\section*{Chemical excess of interfacial energy: WBM and KKS models}

\subsection*{1. Premises and conventions}

A precipitate phase $p$ ($\gamma'$) meets a matrix phase $m$ ($\gamma$) at a flat interface with normal $x$. Temperature is uniform, and elastic energy is left out. One ordered variant is treated, so a single order parameter suffices: $\phi=1$ in $p$, $\phi=0$ in $m$. The mole fraction of Al is $c$. Both phases have the same uniform number of sites per volume, so free energies are taken per volume. The diffusion potential $\mu$ (derivative of free energy density with respect to $c$) then also has the unit of energy per volume.

The free energy is
\begin{equation}
F=\int\left[\frac{\varepsilon^2}{2}|\nabla\phi|^2+W g(\phi)+f(\phi,c)\right]dV,\qquad g=\phi^2(1-\phi)^2 ,
\label{eq:F}
\end{equation}
with constant $\varepsilon>0$ and $W>0$ and no gradient term in $c$. The interpolation function is
\begin{equation}
h(\phi)=\phi^2(3-2\phi),\qquad h(0)=0,\quad h(1)=1,\quad h'(0)=h'(1)=0 .
\label{eq:h}
\end{equation}

The bulk free energies $f_p(c)$ and $f_m(c)$ are smooth and strictly convex. They have a common tangent of slope $\mu_e$ and intercept $\omega_e$, touching at $c_p^e$ and $c_m^e$. Write $\Delta c=c_p^e-c_m^e$. Where parabolas of equal curvature $A>0$ are used, Taylor expansion about the points of tangency gives
\begin{equation}
f_i(c)=\omega_e+\mu_e c+\frac A2\,(c-c_i^e)^2,\qquad i=p,m .
\label{eq:par}
\end{equation}
The series ends at second order because $f_i$ is quadratic.

The two models differ in how $f(\phi,c)$ is built from $f_p$ and $f_m$:
\begin{itemize}
\item WBM (Wheeler, Boettinger, McFadden): both phases at a point have the same composition $c$.
\item KKS (Kim, Kim, Suzuki): each phase has its own composition, and the two share one diffusion potential.
\end{itemize}

\subsection*{2. Interfacial energy for any $f(\phi,c)$}

At equilibrium $F$ is stationary under redistribution of solute at fixed total amount. The Lagrange multiplier of this constraint is a uniform potential:
\begin{equation}
\frac{\partial f}{\partial c}=\mu=\mu_e .
\label{eq:mu}
\end{equation}
Its value follows from the far matrix, where $f=f_m$ and $c=c_m^e$.

Both bulk phases have $f-\mu_e c=\omega_e$. The excess over this value is
\begin{equation}
P(\phi)=W g(\phi)+f(\phi,c)-\mu_e c-\omega_e ,
\label{eq:P}
\end{equation}
where $c=c(\phi)$ solves \eqref{eq:mu}. The interfacial energy is the excess per area,
\begin{equation}
\sigma=\int_{-\infty}^{\infty}\left[\frac{\varepsilon^2}{2}\left(\frac{d\phi}{dx}\right)^2+P(\phi)\right]dx .
\label{eq:sig}
\end{equation}

When $P$ is differentiated along $c(\phi)$, the contribution of $dc/d\phi$ is multiplied by $\partial f/\partial c-\mu_e=0$. So $dP/d\phi$ equals the partial derivative at fixed $c$, and the Euler--Lagrange equation for $\phi$ reads
\begin{equation}
\varepsilon^2\frac{d^2\phi}{dx^2}=\frac{dP}{d\phi}.
\label{eq:EL}
\end{equation}
Multiply by $d\phi/dx$ and integrate. The constant is zero, since $d\phi/dx$ and $P$ both vanish in the bulk:
\begin{equation}
\frac{\varepsilon^2}{2}\left(\frac{d\phi}{dx}\right)^2=P(\phi).
\label{eq:first}
\end{equation}
The two terms in \eqref{eq:sig} are therefore equal. Take $\phi$ rising with $x$ and change the variable to $\phi$:
\begin{equation}
\sigma=\varepsilon\int_0^1\sqrt{2P(\phi)}\,d\phi .
\label{eq:sigP}
\end{equation}
Define the width $\ell$ as the distance between $\phi=1/10$ and $\phi=9/10$. Then \eqref{eq:first} gives
\begin{equation}
\ell=\varepsilon\int_{1/10}^{9/10}\frac{d\phi}{\sqrt{2P(\phi)}} .
\label{eq:ellP}
\end{equation}
Whatever enters $P$ thus enters both $\sigma$ and $\ell$.

\subsection*{3. WBM: the mixture adds a barrier}

The WBM free energy is
\begin{equation}
f_{\rm WBM}(\phi,c)=h f_p(c)+(1-h)f_m(c).
\label{eq:wbm}
\end{equation}
Insert \eqref{eq:par}. Condition \eqref{eq:mu} becomes
\begin{equation}
A\left[h(c-c_p^e)+(1-h)(c-c_m^e)\right]=0
\quad\Rightarrow\quad c=h c_p^e+(1-h)c_m^e .
\label{eq:cw}
\end{equation}
Hence $c-c_p^e=-(1-h)\Delta c$ and $c-c_m^e=h\,\Delta c$. The chemical part of $P$ is
\begin{align}
f_{\rm WBM}-\mu_e c-\omega_e
&=\frac A2\,\Delta c^2\left[h(1-h)^2+(1-h)h^2\right]\nonumber\\
&=B\,h(1-h),\qquad B=\frac A2\,\Delta c^2 .
\label{eq:B}
\end{align}
This is positive for $0<\phi<1$ if $\Delta c\neq0$. It arises because inside the interface each phase is evaluated at a composition away from its own point of tangency.

With \eqref{eq:h}, $1-h=(1-\phi)^2(1+2\phi)$. Since $(3-2\phi)(1+2\phi)=3+4\phi(1-\phi)$,
\begin{equation}
h(1-h)=g\,(3+4q),\qquad q=\phi(1-\phi),
\label{eq:hg}
\end{equation}
and the total barrier function is
\begin{equation}
P_{\rm WBM}=g\left[W+B(3+4q)\right].
\label{eq:PW}
\end{equation}
The bulk quantities $A$ and $\Delta c$ therefore affect $\sigma$ and $\ell$ through $B$.

\subsection*{4. KKS: the barrier is removed}

Give the phases separate compositions $c_p$ and $c_m$ with
\begin{equation}
c=h c_p+(1-h)c_m,\qquad f_p'(c_p)=f_m'(c_m)=\mu ,
\label{eq:kks}
\end{equation}
and set
\begin{equation}
f_{\rm KKS}(\phi,c)=h f_p(c_p)+(1-h)f_m(c_m).
\label{eq:fk}
\end{equation}
A solution of \eqref{eq:kks} is presumed to exist; for the parabolas it is given in Section 5.

First, the $\mu$ in \eqref{eq:kks} is the diffusion potential of the mixture. Differentiate \eqref{eq:fk} at fixed $\phi$:
\begin{equation}
\frac{\partial f_{\rm KKS}}{\partial c}
=\mu\left[h\frac{\partial c_p}{\partial c}+(1-h)\frac{\partial c_m}{\partial c}\right]=\mu .
\label{eq:dfdc}
\end{equation}
The bracket is 1 by differentiation of the first relation in \eqref{eq:kks}.

At equilibrium $\mu=\mu_e$ everywhere. Strict convexity makes each slope $f_i'$ monotonic, so $f_i'(c_i)=\mu_e$ forces $c_p=c_p^e$ and $c_m=c_m^e$ at every point of the interface. Both compositions lie on the common tangent, where $f_i(c_i^e)=\omega_e+\mu_e c_i^e$. Therefore
\begin{equation}
f_{\rm KKS}-\mu_e c-\omega_e=0,\qquad P_{\rm KKS}=W g(\phi).
\label{eq:PK}
\end{equation}
This step used strict convexity and the common tangent, not the parabolic form.

Now \eqref{eq:sigP} gives
\begin{equation}
\boxed{\;\sigma=\varepsilon\sqrt{2W}\int_0^1\phi(1-\phi)\,d\phi=\frac{\varepsilon\sqrt{2W}}{6}\;}
\label{eq:main}
\end{equation}
and \eqref{eq:first} becomes $d\phi/dx=\phi(1-\phi)/\delta$, with solution
\begin{equation}
\phi=\frac{1}{1+e^{-x/\delta}},\qquad \delta=\frac{\varepsilon}{\sqrt{2W}},\qquad \ell=2\delta\ln 9 .
\label{eq:prof}
\end{equation}
The width follows because $\phi=9/10$ at $x=\delta\ln9$ and $\phi=1/10$ at $x=-\delta\ln9$.

From \eqref{eq:main} and \eqref{eq:prof}, $\sigma=W\delta/3$ and $\varepsilon^2=2W\delta^2=6\sigma\delta$. Prescribed $\sigma$ and $\ell$ thus fix the parameters:
\begin{equation}
W=\frac{6\ln 9\;\sigma}{\ell},\qquad \varepsilon^2=\frac{3\sigma\ell}{\ln 9}.
\label{eq:fit}
\end{equation}
Neither expression contains $A$ or $\Delta c$.

\subsection*{5. Driving force}

Let $\phi$ relax by $\partial\phi/\partial t=-L\,\delta F/\delta\phi$ with mobility $L>0$, the variation being taken at fixed $c$. From \eqref{eq:fk},
\begin{equation}
\frac{\partial f_{\rm KKS}}{\partial\phi}
=h'(f_p-f_m)+\mu\left[h\frac{\partial c_p}{\partial\phi}+(1-h)\frac{\partial c_m}{\partial\phi}\right].
\label{eq:dphi}
\end{equation}
Differentiating $c=hc_p+(1-h)c_m$ at fixed $c$ shows that the bracket equals $-h'(c_p-c_m)$. Hence
\begin{equation}
\frac1L\frac{\partial\phi}{\partial t}=\varepsilon^2\nabla^2\phi-W g'
+h'\left[f_m(c_m)-f_p(c_p)-\mu(c_m-c_p)\right].
\label{eq:ac}
\end{equation}
The last bracket is the difference of the grand potentials $f_i-\mu c_i$, matrix minus precipitate. At $\mu=\mu_e$ both equal $\omega_e$, so the driving force is zero across the whole equilibrium interface.

For the parabolas \eqref{eq:par}, equal slopes mean $c_p-c_p^e=c_m-c_m^e$. With the mixture rule this gives
\begin{equation}
c_p=c+(1-h)\Delta c,\qquad c_m=c-h\,\Delta c .
\label{eq:sol}
\end{equation}
Put $u=c_i-c_i^e=(\mu-\mu_e)/A$. The grand potentials are
\begin{equation}
f_i-\mu c_i=\omega_e-(\mu-\mu_e)c_i+\frac{A}{2}u^2 .
\label{eq:gp}
\end{equation}
The quadratic terms cancel in the difference, and $c_p-c_m=\Delta c$, so
\begin{equation}
h'\left[f_m-f_p-\mu(c_m-c_p)\right]=h'\,(\mu-\mu_e)\,\Delta c .
\label{eq:df}
\end{equation}
For $\Delta c>0$, a potential above $\mu_e$ drives $\phi$ upward, towards the precipitate.

In WBM the corresponding term is $h'[f_m(c)-f_p(c)]$. On the equilibrium profile \eqref{eq:cw} it equals
\begin{equation}
h'\,\frac A2\left[h^2-(1-h)^2\right]\Delta c^2=-B\,h'(1-2h)=-\frac{d}{d\phi}\left[B\,h(1-h)\right].
\label{eq:dw}
\end{equation}
It does not vanish throughout the interface; it is the force of the extra barrier.

The barrier is also present away from equilibrium. For any $c$, write $u=c-hc_p^e-(1-h)c_m^e$, which by \eqref{eq:sol} is the same $u$ as above. Then
\begin{align}
f_{\rm WBM}-\omega_e-\mu_e c&=\frac A2u^2+B\,h(1-h),\nonumber\\
f_{\rm KKS}-\omega_e-\mu_e c&=\frac A2u^2 .
\label{eq:diff}
\end{align}
In the first line the terms linear in $u$ cancel, because the deviations $-(1-h)\Delta c$ and $h\Delta c$ have zero mean with weights $h$ and $1-h$. For equal parabolas the two models thus differ by $B\,h(1-h)$ at every composition.

\subsection*{6. Size of the WBM error}

Fix $W$ and $\varepsilon$ by \eqref{eq:fit} for a target $\sigma$ and $\ell$, then use them unchanged in WBM. Let
\begin{equation}
b=\frac BW=\frac{A\,\Delta c^2\,\ell}{12\ln 9\;\sigma}.
\label{eq:b}
\end{equation}
Equations \eqref{eq:sigP}, \eqref{eq:ellP} and \eqref{eq:PW} give
\begin{align}
\frac{\sigma_{\rm WBM}}{\sigma}&=6\int_0^1 q\sqrt{1+b(3+4q)}\;d\phi ,\label{eq:R}\\
\frac{\ell_{\rm WBM}}{\ell}&=\frac{1}{2\ln 9}\int_{1/10}^{9/10}\frac{d\phi}{q\sqrt{1+b(3+4q)}} .\label{eq:S}
\end{align}
Both ratios are 1 at $b=0$. Since $0\le q\le 1/4$, the first lies between $\sqrt{1+3b}$ and $\sqrt{1+4b}$, and the second between the reciprocals of these roots. The parameter $b$ is proportional to $\ell$, so the error in $\sigma$ grows with the chosen width.

Can WBM be refitted to the target? By \eqref{eq:sigP} and \eqref{eq:ellP}, $\varepsilon$ cancels from
\begin{equation}
\frac{\sigma_{\rm WBM}}{\ell_{\rm WBM}}=\frac{2\int_0^1\sqrt{P_{\rm WBM}}\,d\phi}{\int_{1/10}^{9/10}d\phi/\sqrt{P_{\rm WBM}}} .
\label{eq:ratio}
\end{equation}
This ratio rises with $W$, because $P_{\rm WBM}$ does so at each $\phi$ inside the interface. Its lower bound for $W\ge0$ is the value at $W=0$. A prescribed $\sigma$ therefore permits widths up to
\begin{equation}
\ell_{\max}=\frac{\sigma}{2B}\,\frac{J_2}{J_1},\quad
J_1=\int_0^1 q\sqrt{3+4q}\,d\phi,\quad
J_2=\int_{1/10}^{9/10}\frac{d\phi}{q\sqrt{3+4q}} .
\label{eq:lmax}
\end{equation}
KKS has no such bound: \eqref{eq:fit} gives positive $W$ and $\varepsilon^2$ for every positive $\sigma$ and $\ell$.

\subsection*{7. Illustration: $\gamma'$ in a model Ni--Al alloy}

The numerical width is $\ell=$ 5 nm, measured between $\phi=1/10$ and $\phi=9/10$. The parameters of the model alloy are assumed:
\begin{itemize}
\item interfacial energy $\sigma=$ 0.02 J/m$^2$ (assumed);
\item Al mole fractions $c_p^e=$ 0.23 in $\gamma'$ and $c_m^e=$ 0.15 in $\gamma$ (assumed);
\item curvature $A=$ 10000 J/cm$^3$ for both phases (assumed).
\end{itemize}

\textbf{KKS fit.} Equation \eqref{eq:fit} gives $W=$ 52.7 J/cm$^3$ and $\varepsilon^2=$ 0.852 eV/nm. The double well has height $W/16=$ 3.30 J/cm$^3$ at $\phi=1/2$.

\textbf{Chemical barrier.} Equation \eqref{eq:B} gives $B=$ 32.0 J/cm$^3$. At $\phi=1/2$ the extra WBM barrier is $B/4=$ 8.00 J/cm$^3$, which exceeds the double well itself. The ratio is $b=$ 0.607.

\textbf{Same $W$ and $\varepsilon$ in both models.} Integrals \eqref{eq:R} and \eqref{eq:S} equal 1.82 and 0.554, so that

\begin{center}
\begin{tabular}{lcc}
 & KKS & WBM\\
\hline
$\sigma$ (J/m$^2$) & 0.02 & 0.0364\\
$\ell$ (nm) & 5 & 2.77\\
\end{tabular}
\end{center}

\textbf{Refitting WBM.} Equation \eqref{eq:lmax} gives $\ell_{\max}=$ 2.19 nm, below the required 5 nm. For this model alloy, no WBM parameters with $W\ge0$ yield both the target interfacial energy and the target width; the KKS parameters above yield both.

With $W$ and $\varepsilon$ taken from the KKS fit, the interfacial energy in WBM rises with the chosen width $\ell$, whereas in KKS it stays at the target $\sigma=$ 0.02 J/m$^2$. The plot shows both energies, with $W$ and $\varepsilon$ recalculated from \eqref{eq:fit} at each $\ell$ and $A=$ 10000 J/cm$^3$, $c_p^e=$ 0.23 and $c_m^e=$ 0.15 held fixed.

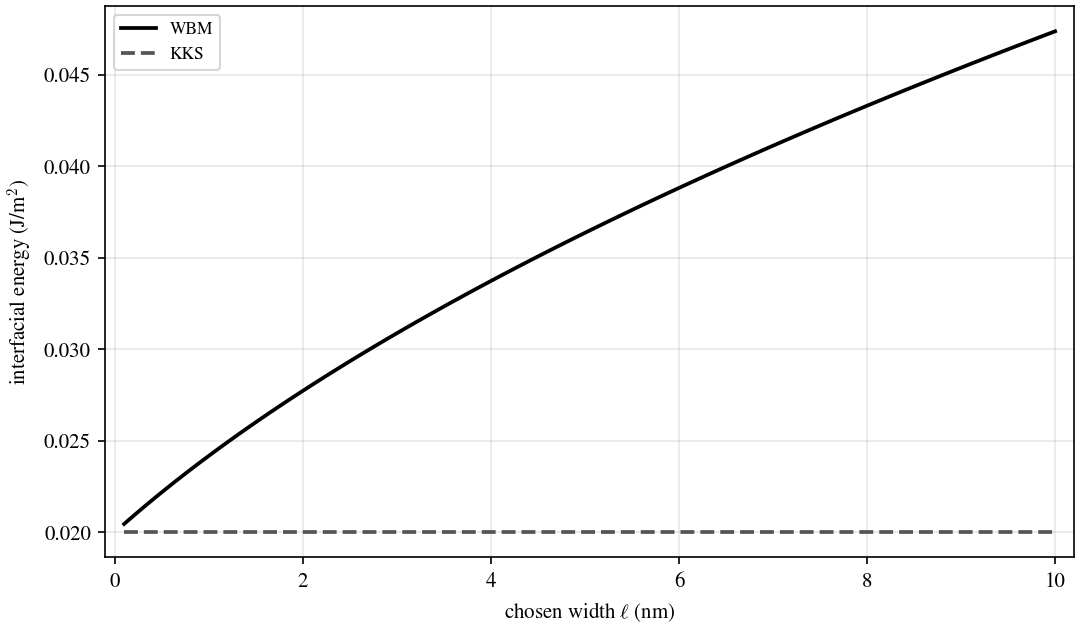

